# The overlap of two quasiparticle vacua: the Onishi formula

A quasiparticle vacuum is a state annihilated by a complete set of operators that are linear in the particle creation and annihilation operators. We derive the modulus of the overlap of two such states from the coefficient matrices of those operators. The method is to write one vacuum as an exponential of pairs acting on the other, and to compute the norm of that exponential.

## 1. Premises and conventions

Take a finite number $M$ of fermion modes with $\{c_k,c_l^\dagger\}=\delta_{kl}$ and $\{c_k,c_l\}=0$. Their Fock space has dimension $2^M$. For a matrix, a star denotes complex conjugation, $T$ transposition and a dagger Hermitian conjugation. An operator symbol without an index stands for a column: $c$ is the column of the $c_k$, and $c^\dagger$ is the column of the $c_k^\dagger$.

A Bogoliubov transformation is defined by two $M\times M$ matrices $U$ and $V$ through

$$\beta_\mu^\dagger=\sum_k\left(U_{k\mu}c_k^\dagger+V_{k\mu}c_k\right),\qquad \beta_\mu=\sum_k\left(U^*_{k\mu}c_k+V^*_{k\mu}c_k^\dagger\right).\tag{1}$$

In block form this reads

$$\begin{pmatrix}\beta\\ \beta^\dagger\end{pmatrix}=W^\dagger\begin{pmatrix}c\\ c^\dagger\end{pmatrix},\qquad W=\begin{pmatrix}U&V^*\\ V&U^*\end{pmatrix}.\tag{2}$$

We require the quasiparticles to be fermions. Inserting (1) into $\{\beta_\mu,\beta_\nu^\dagger\}=\delta_{\mu\nu}$ and $\{\beta^\dagger_\mu,\beta^\dagger_\nu\}=0$ gives

$$U^\dagger U+V^\dagger V=1,\qquad U^TV+V^TU=0.\tag{3}$$

These two equations and their complex conjugates are the four blocks of $W^\dagger W=1$, so $W$ is unitary.

The vacuum $|\Phi\rangle$ is a normalised state with $\beta_\mu|\Phi\rangle=0$ for all $\mu$. To see that it exists, note that the operators $\beta_\mu^\dagger\beta_\mu$ are commuting Hermitian projectors and have a common eigenvector. Applying $\beta_\mu$ to this vector for each occupied $\mu$ empties every mode without changing the norm. Products of distinct $\beta_\mu^\dagger$ acting on the result give $2^M$ orthonormal states, which fill the Fock space, and just one of them has no quasiparticle. Hence **the vacuum is unique up to a phase**, and $U$ and $V$ determine the modulus of an overlap while leaving its phase open.

The number parity $P=(-1)^{\hat N}$, with $\hat N=\sum_kc_k^\dagger c_k$, anticommutes with every $c_k$ and $c_k^\dagger$, and therefore with every $\beta_\mu$. Thus $P|\Phi\rangle$ is also annihilated by all $\beta_\mu$. Uniqueness and $P^2=1$ give $P|\Phi\rangle=\pm|\Phi\rangle$: each vacuum has a definite number parity.

## 2. The relative transformation

Let $|\Phi_0\rangle$ and $|\Phi_1\rangle$ be the vacua of two transformations $W_0$ and $W_1$ of the same modes. Write $b_\mu$ for the quasiparticles of the first and, from here on, $\beta_\mu$ for those of the second. Since $W_0$ is unitary, (2) can be solved for the particle operators and inserted into the second transformation:

$$\begin{pmatrix}\beta\\ \beta^\dagger\end{pmatrix}=\left(W_0^\dagger W_1\right)^\dagger\begin{pmatrix}b\\ b^\dagger\end{pmatrix},\qquad W_0^\dagger W_1=\begin{pmatrix}A&B^*\\ B&A^*\end{pmatrix}.$$

Multiplying out the blocks gives

$$A=U_0^\dagger U_1+V_0^\dagger V_1,\qquad B=V_0^TU_1+U_0^TV_1,\tag{4}$$

and the upper row of the relative transformation is

$$\beta=A^\dagger b+B^\dagger b^\dagger.\tag{5}$$

A product of unitary matrices is unitary, so $A$ and $B$ obey the same conditions as $U$ and $V$:

$$A^\dagger A+B^\dagger B=1,\qquad A^TB+B^TA=0.\tag{6}$$

The problem now involves the single pair $(A,B)$, with $|\Phi_0\rangle$ as the empty state. Sections 3 and 4 treat invertible $A$, and Section 5 treats singular $A$.

## 3. One vacuum as a pair exponential on the other

For invertible $A$ define

$$Z=\left(BA^{-1}\right)^*.\tag{7}$$

Multiply the second equation of (6) by $(A^T)^{-1}$ on the left and by $A^{-1}$ on the right. The result is $BA^{-1}+(BA^{-1})^T=0$, so $Z^T=-Z$. Next multiply (5) by $(A^\dagger)^{-1}$ and use $(A^\dagger)^{-1}B^\dagger=Z^T=-Z$:

$$(A^\dagger)^{-1}\beta=b-Zb^\dagger.\tag{8}$$

An invertible linear combination of annihilators has the same vacuum. We therefore seek a state annihilated by every component of $b-Zb^\dagger$.

Introduce the pair creation operator

$$S=\frac12\sum_{\lambda\nu}Z_{\lambda\nu}\,b_\lambda^\dagger b_\nu^\dagger .$$

The anticommutation rules give $[b_\mu,b_\lambda^\dagger b_\nu^\dagger]=\delta_{\mu\lambda}b_\nu^\dagger-\delta_{\mu\nu}b_\lambda^\dagger$. Because $Z$ is antisymmetric, the two terms contribute equally, and

$$[b_\mu,S]=\sum_\nu Z_{\mu\nu}b_\nu^\dagger=(Zb^\dagger)_\mu .$$

This commutator commutes with $S$, since a creation operator commutes with a product of two creation operators. It follows that $[b_\mu,S^m]=m(Zb^\dagger)_\mu S^{m-1}$. Summing the exponential series, which terminates in a finite Fock space, gives

$$\left(b-Zb^\dagger\right)_\mu e^S=e^S\,b_\mu .\tag{9}$$

The right side annihilates $|\Phi_0\rangle$. By (8), the vector $|\Psi\rangle=e^S|\Phi_0\rangle$ is then annihilated by all $\beta_\mu$. It is not the zero vector: $\langle\Phi_0|b_\mu^\dagger=0$ removes every term of the series except the first from $\langle\Phi_0|\Psi\rangle$, leaving $\langle\Phi_0|\Psi\rangle=1$. Uniqueness of the vacuum now gives Thouless's theorem,

$$|\Phi_1\rangle=\mathcal N\,e^S|\Phi_0\rangle,\tag{10}$$

with a constant $\mathcal N$. Projecting (10) on $\langle\Phi_0|$ identifies $\mathcal N$ with the overlap, and normalising (10) fixes its modulus:

$$|\langle\Phi_0|\Phi_1\rangle|=|\mathcal N|=\langle\Psi|\Psi\rangle^{-1/2}.\tag{11}$$

## 4. The norm of the pair exponential

By Youla's normal form, a complex antisymmetric matrix can be written as $Z=QZ_cQ^T$ with $Q$ unitary. Here $Z_c$ is block diagonal, with blocks $z_pJ$ and zeros in any remaining rows and columns, where

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad z_p>0 .$$

The operators $\alpha_r^\dagger=\sum_\mu Q_{\mu r}b_\mu^\dagger$ are again canonical fermion operators with vacuum $|\Phi_0\rangle$, because $Q$ is unitary and does not mix creators with annihilators. Calling the two modes of a block $p$ and $\bar p$, we have

$$S=\sum_pz_p\,\alpha_p^\dagger\alpha_{\bar p}^\dagger .$$

The terms of this sum commute with one another, and the square of each vanishes. The exponential therefore factorises:

$$|\Psi\rangle=\prod_p\left(1+z_p\,\alpha_p^\dagger\alpha_{\bar p}^\dagger\right)|\Phi_0\rangle .$$

Expanding the product gives one term for each subset of occupied pairs, and different subsets are orthogonal. Summing the squared amplitudes over subsets yields

$$\langle\Psi|\Psi\rangle=\prod_p\left(1+z_p^2\right)=\det\left(1+Z^\dagger Z\right)^{1/2}.\tag{12}$$

The second equality holds because $Z^\dagger Z=Q^*Z_c^TZ_cQ^T$ has the eigenvalue $z_p^2$ twice for each block, and zeros otherwise. This double occurrence is the origin of the square root.

It remains to express the determinant through $A$. From (7) and the first equation of (6),

$$1+Z^TZ^*=(A^\dagger)^{-1}\left(A^\dagger A+B^\dagger B\right)A^{-1}=\left(AA^\dagger\right)^{-1}.$$

The left side is the complex conjugate of $1+Z^\dagger Z$, whose determinant is real. Hence $\det(1+Z^\dagger Z)=|\det A|^{-2}$, and (12) becomes $\langle\Psi|\Psi\rangle=|\det A|^{-1}$. Inserting this in (11) gives the **Onishi formula**

$$\boxed{\;|\langle\Phi_0|\Phi_1\rangle|=\left|\det\left(U_0^\dagger U_1+V_0^\dagger V_1\right)\right|^{1/2}\;}\tag{13}$$

## 5. Singular $A$ and number parity

If $A$ is singular, the right side of (13) is zero, and we must show that the overlap vanishes too. Choose a unit vector $y$ with $Ay=0$ and form $\gamma^\dagger=\sum_\mu y_\mu\beta_\mu^\dagger$. This operator satisfies $\{\gamma,\gamma^\dagger\}=1$, and $\gamma|\Phi_1\rangle=0$. The adjoint of (5) gives

$$\gamma^\dagger=\sum_\nu\left[(Ay)_\nu b_\nu^\dagger+(By)_\nu b_\nu\right]=\sum_\nu(By)_\nu b_\nu ,$$

so that $\gamma^\dagger|\Phi_0\rangle=0$, or equivalently $\langle\Phi_0|\gamma=0$. The mode $\gamma$ is thus empty in one vacuum and occupied in the other. Inserting the anticommutator between the two states gives

$$\langle\Phi_0|\Phi_1\rangle=\langle\Phi_0|\left(\gamma\gamma^\dagger+\gamma^\dagger\gamma\right)|\Phi_1\rangle=0 .$$

Formula (13) therefore holds for any two normalised vacua of the same finite set of fermion modes.

The operator $S$ is even in the fermion operators and commutes with $P$. By (10), invertibility of $A$ then implies that the two vacua have the same number parity. Consequently **for vacua of opposite number parity $\det A=0$, and the overlap vanishes**.

Two further properties follow from the form of $A$. First, (6) places the singular values of $A$ between 0 and 1, so the overlap is at most 1 and reaches this value precisely when $B=0$. Second, a unitary mixing of the quasiparticles among themselves, $U_i\to U_iC_i$ and $V_i\to V_iC_i$ for $i=0,1$, leaves each vacuum unchanged. It sends $A$ to $C_0^\dagger AC_1$, which has the same $|\det A|$.

## 6. States paired in a common basis

Suppose the modes come in pairs $(k,\bar k)$, the same for both states, and

$$|\Phi_i\rangle=\prod_{k}\left(u_{ik}+v_{ik}\,c_k^\dagger c_{\bar k}^\dagger\right)|0\rangle,\qquad u_{ik}^2+|v_{ik}|^2=1 .\tag{14}$$

Here $|0\rangle$ is the particle vacuum, each pair is counted once, and the phases are chosen so that $u_{ik}$ is real. For one pair, with the indices on $u$ and $v$ suppressed, the annihilators are

$$\beta_k=u\,c_k-v\,c_{\bar k}^\dagger,\qquad \beta_{\bar k}=u\,c_{\bar k}+v\,c_k^\dagger .$$

Acting on $(u+v\,c_k^\dagger c_{\bar k}^\dagger)|0\rangle$, the first gives $(uv-vu)c_{\bar k}^\dagger|0\rangle=0$ and the second gives $(-uv+vu)c_k^\dagger|0\rangle=0$. Comparison with (1) shows that the $2\times2$ blocks of the transformation are $U=u\,1$ and $V=v^*J$. Since $J^TJ=1$, the block of $A$ is

$$A_k=\left(u_{0k}u_{1k}+v_{0k}v_{1k}^*\right)1 .$$

Its determinant is the square of the bracket, which cancels the square root in (13). Conjugating the bracket does not change its modulus, so

$$|\langle\Phi_0|\Phi_1\rangle|=\prod_k\left|u_{0k}u_{1k}+v_{0k}^*v_{1k}\right| .\tag{15}$$

Each factor is the modulus of the scalar product of the two states of one pair. A pair that is empty in one state and full in the other gives a zero factor, so equal parity does not guarantee a nonzero overlap.

A *blocked* pair is one in the state $c_k^\dagger|0\rangle$. Its annihilators are $c_k^\dagger$ and $c_{\bar k}$, so its blocks are $U=\mathrm{diag}(0,1)$ and $V=\mathrm{diag}(1,0)$. If the pair is blocked in $|\Phi_1\rangle$ and has the form (14) in $|\Phi_0\rangle$, then

$$A_k=\begin{pmatrix}0&0\\ v_{0k}&u_{0k}\end{pmatrix},\qquad\det A_k=0,\tag{16}$$

in agreement with the parity rule. If the same mode is blocked in both states, $A_k=1$ and the pair contributes a factor 1.

## 7. Bosons

Now let the $c_k$ be $M$ boson modes in their Fock space, with $[c_k,c_l^\dagger]=\delta_{kl}$ and $[c_k,c_l]=0$, and keep the definitions (1) and (2). Canonical commutators for the quasiparticles require

$$U^\dagger U-V^\dagger V=1,\qquad U^TV-V^TU=0 .$$

With $\eta=\mathrm{diag}(1,-1)$ in block form, these conditions read $W^\dagger\eta W=\eta$, so that $W^{-1}=\eta W^\dagger\eta$. The relative transformation is $W_0^{-1}W_1$. It has the same block pattern as before, and (5) holds with

$$A=U_0^\dagger U_1-V_0^\dagger V_1,\qquad B=U_0^TV_1-V_0^TU_1 .$$

The product $W_0^{-1}W_1$ also preserves $\eta$, which gives $A^\dagger A-B^\dagger B=1$ and $A^TB=B^TA$. The first relation makes $A^\dagger A$ positive definite, so $A$ is invertible. The second makes

$$Z=-\left(BA^{-1}\right)^*$$

symmetric, and with this sign (8) holds again. For bosons $[b_\mu,b_\lambda^\dagger b_\nu^\dagger]=\delta_{\mu\lambda}b_\nu^\dagger+\delta_{\mu\nu}b_\lambda^\dagger$, and the symmetry of $Z$ gives $[b_\mu,S]=(Zb^\dagger)_\mu$. Equation (9) therefore holds order by order in $S$.

The series for $e^S|\Phi_0\rangle$ no longer terminates, so its convergence has to be established. We have

$$1-Z^TZ^*=(A^\dagger)^{-1}\left(A^\dagger A-B^\dagger B\right)A^{-1}=\left(AA^\dagger\right)^{-1}.\tag{17}$$

The right side is positive definite, so every singular value $z_r$ of $Z$ is below 1. Takagi's factorisation of a complex symmetric matrix gives $Z=Q\,\mathrm{diag}(z_r)\,Q^T$ with $Q$ unitary. With $\alpha_r^\dagger$ defined as in Section 4, $S=\frac12\sum_rz_r(\alpha_r^\dagger)^2$ is a sum over independent modes. The state $(\alpha_r^\dagger)^{2m}|\Phi_0\rangle$ has squared norm $(2m)!$, so each mode contributes to $\langle\Psi|\Psi\rangle$ the factor

$$\sum_{m=0}^\infty\frac{(2m)!}{(m!)^2}\left(\frac{z_r}{2}\right)^{2m}=\left(1-z_r^2\right)^{-1/2}.$$

This binomial series converges because $z_r<1$. Multiplying over the modes and using (17),

$$\langle\Psi|\Psi\rangle=\det\left(1-Z^\dagger Z\right)^{-1/2}=|\det A| .$$

Taking $|\Phi_0\rangle$ to be the particle vacuum, this construction proves that each boson transformation has a normalisable vacuum. For uniqueness, split any solution of $(c-Zc^\dagger)_\mu|\psi\rangle=0$ into components $|\psi_m\rangle$ with $m$ particles. They obey $c_\mu|\psi_{m+1}\rangle=(Zc^\dagger)_\mu|\psi_{m-1}\rangle$, with $|\psi_{-1}\rangle=0$. A vector with a fixed positive particle number is determined by its images under all the $c_\mu$, so the whole solution is fixed by $|\psi_0\rangle$, that is, by one constant.

Equations (10) and (11) thus carry over, and for a finite number of boson modes

$$\boxed{\;|\langle\Phi_0|\Phi_1\rangle|=\left|\det\left(U_0^\dagger U_1-V_0^\dagger V_1\right)\right|^{-1/2}\;}\tag{18}$$

Since $A^\dagger A=1+B^\dagger B$, the modulus $|\det A|$ is finite and at least 1. Two such boson vacua are therefore never orthogonal.

## 8. Illustration: superconducting and normal ground states of a tin grain

We represent a Sn grain by a model of equally spaced levels, each holding a time-reversed pair $(k,\bar k)$. Measured from the chemical potential, the $2n$ levels lie at $\pm\xi_j$, where $\xi_j=(j-\tfrac12)d$ and $j=1,\dots,n$. They fill a window of half-width $E_c=nd$, and levels outside it are taken to be identically occupied in both states. The Hamiltonian of the model is

$$H=\sum_k\left[\xi_k\left(c_k^\dagger c_k+c_{\bar k}^\dagger c_{\bar k}\right)-\Delta\left(c_k^\dagger c_{\bar k}^\dagger+c_{\bar k}c_k\right)\right],$$

where $k$ runs over all $2n$ levels and the pairing field $\Delta$ is a fixed real parameter.

On the empty and doubly occupied states of one level, $H$ acts as the matrix

$$\begin{pmatrix}0&-\Delta\\-\Delta&2\xi_k\end{pmatrix}.$$

Its lower eigenvalue is $\xi_k-E_k$, with $E_k=(\xi_k^2+\Delta^2)^{1/2}$, which lies below the energy $\xi_k$ of the singly occupied states. For $\Delta>0$ the ground state $|\Phi_1\rangle$ therefore has the form (14), with the eigenvector components

$$u_{1k}=\sqrt{\tfrac12\left(1+\xi_k/E_k\right)},\qquad v_{1k}=\sqrt{\tfrac12\left(1-\xi_k/E_k\right)} .$$

The normal ground state $|\Phi_0\rangle$, for $\Delta=0$, is the Fermi sea: $(u_{0k},v_{0k})=(1,0)$ above the chemical potential and $(0,1)$ below it. In (15) an empty level contributes $u_{1k}$ and a filled level contributes $v_{1k}$. These factors are equal for the levels $+\xi_j$ and $-\xi_j$, so the overlap is

$$\mathcal O=\prod_{j=1}^n\frac12\left(1+\frac{\xi_j}{E_j}\right)=\exp\left[-\sum_{j=1}^nf(x_j)\right],\tag{19}$$

where $s=d/\Delta$, $x_j=(j-\tfrac12)s$ and

$$f(x)=-\ln\left[\frac12\left(1+\frac{x}{\sqrt{1+x^2}}\right)\right].$$

To find the dependence on the level spacing, we compare the sum with an integral. The derivatives of $f$ for $x\ge0$ are

$$f'(x)=\frac{x}{1+x^2}-\frac{1}{\sqrt{1+x^2}}<0,\qquad f''(x)=\frac{1-x^2+x\sqrt{1+x^2}}{(1+x^2)^2}>0 .$$

Integration by parts up to $X=ns=E_c/\Delta$ gives

$$K(X)=\int_0^Xf\,dx=Xf(X)+\sqrt{1+X^2}-1-X+\arctan X,$$

which tends to $\pi/2-1$ as $X\to\infty$. On the cell of width $s$ centred at $x_j$, two integrations by parts on each half give

$$\int_{\rm cell}f\,dx-s\,f(x_j)=\int_{\rm cell}\frac12\left(\frac s2-|x-x_j|\right)^2f''(x)\,dx .$$

The weight multiplying $f''$ lies between 0 and $s^2/8$. The integral of $f''$ over all cells is $f'(X)-f'(0)$, which is below 1 because $f'(0)=-1$ and $f'(X)<0$. Summing over cells and dividing by $s$ therefore gives $0\le K/s+\ln\mathcal O\le s/8$, or

$$e^{-K\Delta/d}\le\mathcal O\le e^{-K\Delta/d+d/(8\Delta)} .\tag{20}$$

For the numbers we assume $\Delta$ = 0.6 meV, $E_c$ = 12 meV, and a density of states per spin and volume $g$ = 10 eV⁻¹ nm⁻³. The results belong to this model and are not measured properties of tin. A spherical grain of radius $R$ and volume $\Omega=4\pi R^3/3$ has the spacing $d=1/(g\Omega)$. The assumed values give $X$ = 20 and $K$ = 0.558, and the table evaluates the product (19) and the bounds (20) for three sizes.

| $n$ | $d$ (meV) | $R$ (nm) | lower bound | $\mathcal O$ | upper bound |
|---|---|---|---|---|---|
| 20 | 0.600 | 3.41 | 0.5722 | 0.5969 | 0.6484 |
| 60 | 0.200 | 4.92 | 0.1873 | 0.1900 | 0.1953 |
| 200 | 0.0600 | 7.36 | 0.003761 | 0.003777 | 0.003808 |

The probability $\mathcal O^2$ of finding the Fermi sea in the superconducting ground state falls from 0.356 in the smallest grain to 1.43 × 10⁻⁵ in the largest.

If the level $\xi_1$ of the superconducting state is blocked by a single electron, the state has odd parity, and by (16) its overlap with the even Fermi sea is zero. If the same electron is added to the Fermi sea as well, the factor $[\tfrac12(1+\xi_1/E_1)]^{1/2}$ of that level is replaced by 1. In the middle grain the two odd states then have the overlap 0.249, compared with 0.190 for the two even states.

Finally, since $\Delta/d=g\Delta\Omega$, the bounds (20) show that $\mathcal O\,e^{\Omega/\Omega_0}\to1$ as the grain grows at fixed $\Delta$, $E_c$ and $g$, where $\Omega_0=1/(Kg\Delta)$. The superconducting and normal ground states of the model thus become orthogonal exponentially in the volume, on the scale $\Omega_0$ = 299 nm³, the volume of a sphere of radius 4.15 nm.

The two bounds (20) close in on one straight line when the overlap is plotted on a logarithmic scale against the grain volume, at fixed $\Delta$ = 0.6 meV, $E_c$ = 12 meV and $g$ = 10 eV⁻¹ nm⁻³. The points are the products (19) for the three grains of the table, and they lie between the bounds. The ratio of the bounds is $e^{d/(8\Delta)}$, so they separate appreciably only in the smallest grains, where the level spacing is comparable to $\Delta$ or larger.

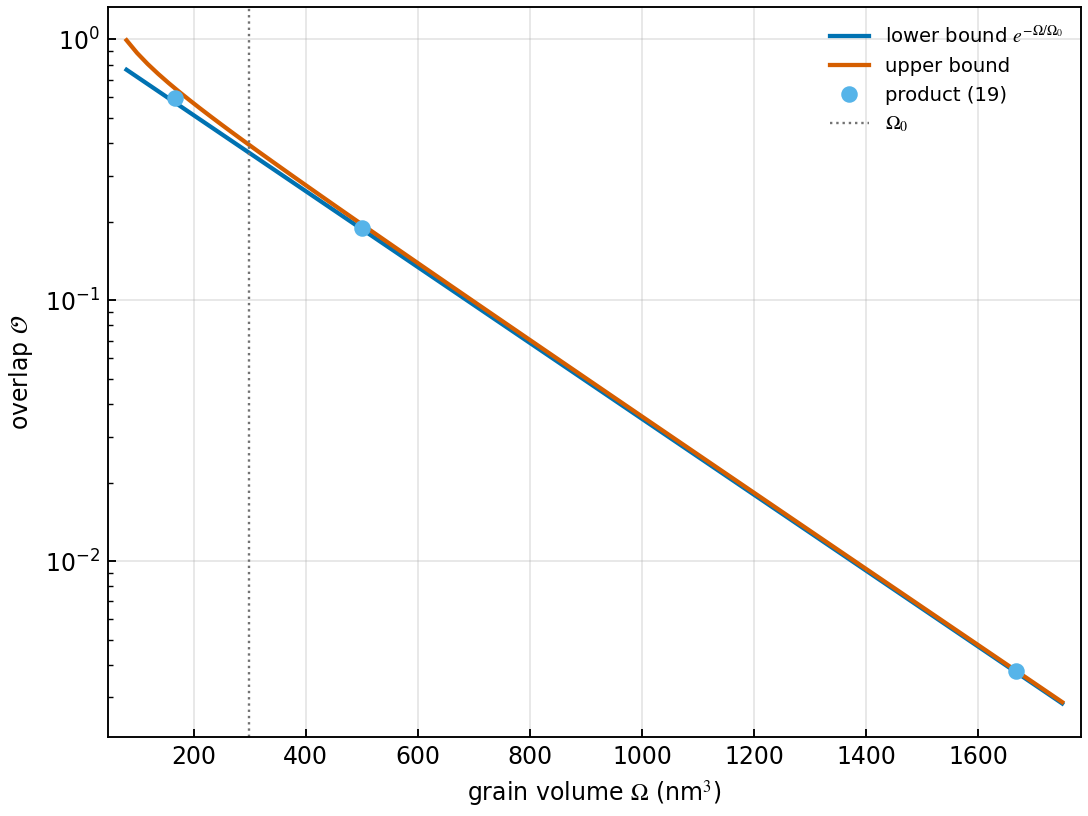

